# Image states on Cu(100) from accumulated phase

## Setup and conventions

I treat an electron moving along the surface normal, with the free mass $m$ and no momentum parallel to the surface. The coordinate $z$ points into the vacuum and starts at the image plane. Outside the metal

$$V(z)=E_{\rm vac}-\frac{A}{z},\qquad A=\frac{e^2}{16\pi\varepsilon_0}.$$

With the binding energy $\varepsilon=E_{\rm vac}-E>0$ the Schrödinger equation becomes

$$\psi''+\left(\frac{g}{z}-\kappa^2\right)\psi=0,\qquad g=\frac{2mA}{\hbar^2},\quad \kappa=\frac{\sqrt{2m\varepsilon}}{\hbar}.$$

I define $\nu=g/(2\kappa)$. Solving for the energy gives

$$\varepsilon=\frac{W}{\nu^2},\qquad W=\frac{mA^2}{2\hbar^2},$$

so $W=$ 0.850 eV and $4W=$ 3.40 eV.

The metal enters through one crystal phase $\phi_C$. Near the surface, where $\kappa^2z\ll g$, the equation reduces to $\psi''+(g/z)\psi=0$. Its solutions are $\sqrt z$ times Bessel functions of order 1 in $S(z)=2\sqrt{gz}$. I write the wave selected by the metal as

$$\psi_C=\sqrt z\,[\cos(\pi a)\,J_1(S)+\sin(\pi a)\,Y_1(S)],\qquad a=\tfrac12\left(1-\frac{\phi_C}{\pi}\right).$$

For $S\gg1$ this is, up to a constant factor,

$$\psi_C\propto z^{1/4}\cos\left(S-\frac{\pi}{4}+\frac{\phi_C}{2}\right).$$

A node at $z=0$ therefore means $\phi_C=\pi$. I take $0\le\phi_C\le\pi$, hence $0\le a\le\tfrac12$, and hold $\phi_C$ constant over $0<\varepsilon\le W$, that is, for $\nu\ge1$. The claim is

$$\phi_B+\phi_C=2\pi n,\qquad \phi_B=\pi\left[\sqrt{\frac{4W}{\varepsilon}}-1\right],\qquad E_n=E_{\rm vac}-\frac{W}{(n+a)^2},\qquad n=1,2,\dots$$

Here $\phi_B$ already contains the round trip through the image well, so no separate path integral is added to it.

## Route 1: WKB waves and reflection phases

**The finite wall.** First I let the metal begin at a plane $z_0$ and impose a real logarithmic derivative $\lambda=\psi'(z_0)/\psi(z_0)$. For a finite step, $\lambda=q$ is the decay constant in the wall. With local wave number $k_0=k(z_0)$, an incoming wave and its reflection are

$$e^{-ik_0(z-z_0)}+r\,e^{ik_0(z-z_0)}.$$

Matching value and slope gives $ik_0(r-1)=\lambda(1+r)$, so

$$r=\frac{k_0-i\lambda}{k_0+i\lambda}=e^{i\phi_1},\qquad \phi_1=-2\arctan\frac{\lambda}{k_0}.$$

In the WKB region I carry this phase along $k(z)=\sqrt{g/z-\kappa^2}$:

$$\psi\propto k^{-1/2}\cos\left(\int_{z_0}^{z}k\,dz'+\frac{\phi_1}{2}\right).$$

The slope of the prefactor $k^{-1/2}$ has been dropped at the wall. Near the surface its size relative to $k$ is $|k'|/(2k^2)=1/(2S)$, so this step requires $S(z_0)\gg1$.

**The outer end.** The classical turning point is $z_t=g/\kappa^2$. The linear-turning-point connection formula joins the decaying wave to

$$\psi\propto k^{-1/2}\cos\left(\int_z^{z_t}k\,dz'+\frac{\phi_2}{2}\right),\qquad \phi_2=-\frac{\pi}{2}.$$

The two cosines describe the same function up to sign. Their arguments vary oppositely with $z$, so their sum must be an integer multiple of $\pi$:

$$2\int_{z_0}^{z_t}k\,dz+\phi_1+\phi_2=2\pi n'.$$

**The image well.** Substituting $z=z_ty^2$,

$$\int_0^{z_t}k\,dz=\kappa z_t\int_0^1 2\sqrt{1-y^2}\,dy=\frac{\pi g}{2\kappa}=\pi\nu.$$

Near the surface, expansion in $\kappa^2$ gives

$$\int_0^z k\,dz'=S-\frac{\kappa^2S^3}{24g^2}+\dots$$

I work where the correction is much smaller than one. Comparing the wall wave with the definition of $\phi_C$ then gives, modulo $2\pi$,

$$\phi_C=\phi_1-2S(z_0)+\frac{\pi}{2}.$$

I insert this in the round-trip condition and absorb the multiple of $2\pi$ in the integer:

$$2(\pi\nu-S_0)+\left(\phi_C+2S_0-\frac{\pi}{2}\right)-\frac{\pi}{2}=2\pi n,\qquad S_0=S(z_0).$$

The position of the wall cancels. What remains is

$$(2\pi\nu-\pi)+\phi_C=2\pi n.$$

Since $2\nu=\sqrt{4W/\varepsilon}$, the bracket is $\phi_B$. Solving for $\nu$ gives $\nu=n+a$, and $\varepsilon=W/\nu^2$ gives the claimed levels.

## Route 2: the decaying Coulomb wave

Now I use no WKB wave and no turning point. With $x=2\kappa z$ the equation is

$$\psi_{xx}+\left(\frac{\nu}{x}-\frac14\right)\psi=0.$$

For $0<\nu<1$ I try

$$\psi=x e^{-x/2}\int_0^\infty e^{-xt}\left(1+\frac1t\right)^\nu dt.$$

Writing $\psi=xe^{-x/2}v$ turns the equation into $xv''+(2-x)v'-(1-\nu)v=0$. Inserting the integral for $v$ makes the left side

$$-\int_0^\infty\frac{d}{dt}\left[e^{-xt}t(1+t)\left(1+\frac1t\right)^\nu\right]dt=0,$$

because the bracket vanishes at both limits.

**Small distance.** I subtract 1 from the power, which supplies the leading $1/x$ of the integral. I then split off $\nu/(1+t)$, whose integral with $e^{-xt}$ tends to $-\nu(\ln x+\gamma_E)$, where $\gamma_E$ is Euler's constant. The rest converges at $x=0$. With $s=t/(1+t)$ and one integration by parts it is

$$\int_0^\infty\left[\left(1+\frac1t\right)^\nu-1-\frac{\nu}{1+t}\right]dt=\nu\int_0^1\frac{s^{-\nu}-s}{1-s}\,ds=\nu\,[1-\gamma_E-\Psi(1-\nu)],$$

where $\Psi$ is the digamma function. Including the factor $e^{-x/2}$ and using $\nu x=gz$,

$$\psi=1-gz\left[\ln x+\Psi(1-\nu)+\frac{1}{2\nu}+2\gamma_E-1\right]+\dots$$

Divided by $\Gamma(1-\nu)$, this wave is $xe^{-x/2}U(1-\nu,2,x)$ with Tricomi's function $U$. That function is entire in $\nu$ and keeps the wave decaying, so the expansion continues to noninteger $\nu>1$. With $\Psi(1-\nu)=\Psi(\nu)+\pi\cot\pi\nu$ and $\ln x=\ln(gz)-\ln\nu$,

$$\psi=1-gz\,[\ln(gz)+2\gamma_E-1+\pi\cot\pi\nu+h(\nu)]+\dots,\qquad h(\nu)=\Psi(\nu)-\ln\nu+\frac{1}{2\nu}.$$

**The metal's condition.** For $0<a\le\tfrac12$, the small-argument series of $J_1$ and $Y_1$ give

$$\psi_C\propto1-gz\,[\ln(gz)+2\gamma_E-1+\pi\cot\pi a]+\dots$$

I require the vacuum wave, continued towards $z=0$, to have this form. The levels then obey

$$F(\nu)\equiv\pi\cot\pi\nu+h(\nu)=\pi\cot\pi a.$$

**Solving it.** Binet's formula for $\nu>0$ reads

$$h(\nu)=-2\int_0^\infty\frac{t\,dt}{(t^2+\nu^2)(e^{2\pi t}-1)}.$$

Since $\int_0^\infty t\,dt/(e^{2\pi t}-1)=1/24$, it follows that $-1/(12\nu^2)<h<0$ and $0<h'<1/(6\nu^3)$. For $\nu\ge1$, $F$ therefore falls with slope steeper than $-(\pi^2-\tfrac16)$ and has one root $\nu_n$ in each interval $(n,n+1)$. Because $F(n+a)-F(\nu_n)=h(n+a)$, the mean value theorem gives

$$0<n+a-\nu_n<\frac{1}{12\,(\pi^2-\frac16)\,(n+a)^2}.$$

Hence $\nu_n\to n+a$ as $n$ grows, and dropping $h$ gives $\nu=n+a$ for every $n\ge1$. This again yields the claimed levels. If $a=0$, the condition is $\psi(0)=0$. The factor $1/\Gamma(1-\nu)$ must then vanish, so $\nu=n$ with no correction.

## Numbers for a Cu(100) model

I place the vacuum level above the Fermi level $E_F$ by the (100) work function, 4.73 eV (compiled value, Patra 2017). The crystal phase is an assumed parameter, $\phi_C/\pi=$ 0.6, which gives $a=$ 0.200. The energies below are the model's.

| $n$ | $W/(n+a)^2$ (eV) | $W/\nu_n^2$ from route 2 with $h$ (eV) | $E_n-E_F$ from the phase formula (eV) |
|---|---|---|---|
| 1 | 0.5905 | 0.5924 | 4.139 |
| 2 | 0.1757 | 0.1758 | 4.554 |
| 3 | 0.08304 | 0.08306 | 4.647 |

For $n=1$, keeping $h$ deepens the level by 1.88 meV. The turning point lies at 0.610 nm.

The round-trip condition $\phi_B+\phi_C=2\pi n$ picks out the levels in the first column of energies. The plot shows the total phase, divided by $2\pi$, against the binding energy $\varepsilon$, with $\phi_C/\pi=$ 0.6 held fixed; a level $\varepsilon_n=W/(n+a)^2$ lies wherever the curve reaches a whole number $n$. The phase rises ever more steeply as $\varepsilon$ falls, so successive levels crowd together towards the vacuum level at $\varepsilon=0$.

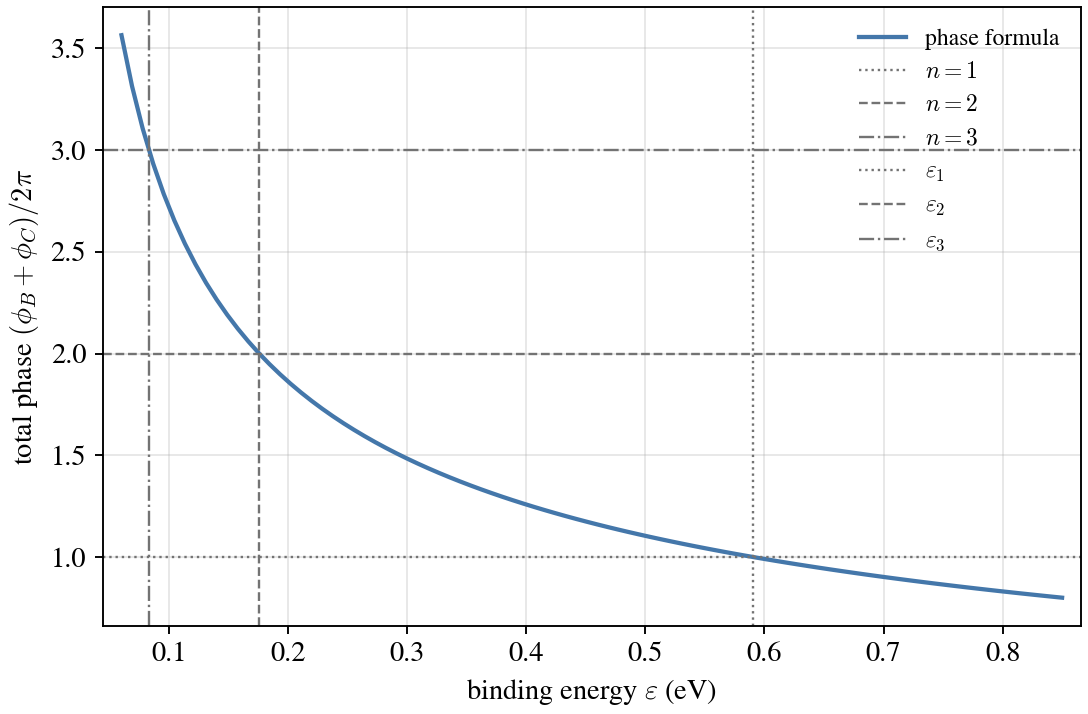

## What each route assumes

Both routes assume one-dimensional motion with the free mass, the image potential in the vacuum, total reflection by the metal and a constant $\phi_C$. If $\phi_C$ depends on energy, $a$ must be evaluated at $E_n$, and the level formula becomes an implicit equation.

**Route 1** assumes WKB waves between the matching region and a linear turning point. The matching region must satisfy both $S\gg1$ and $\kappa^2S^3/(24g^2)\ll1$. Since $\kappa/g=1/(2\nu)$, this window widens as $\nu$ grows.

**Route 2** assumes that the metal fixes the small-distance form of the continued Coulomb wave independently of energy. It needs no matching window. Its one approximation is to drop $h(\nu)$, and the bound above limits the resulting error in $\nu$.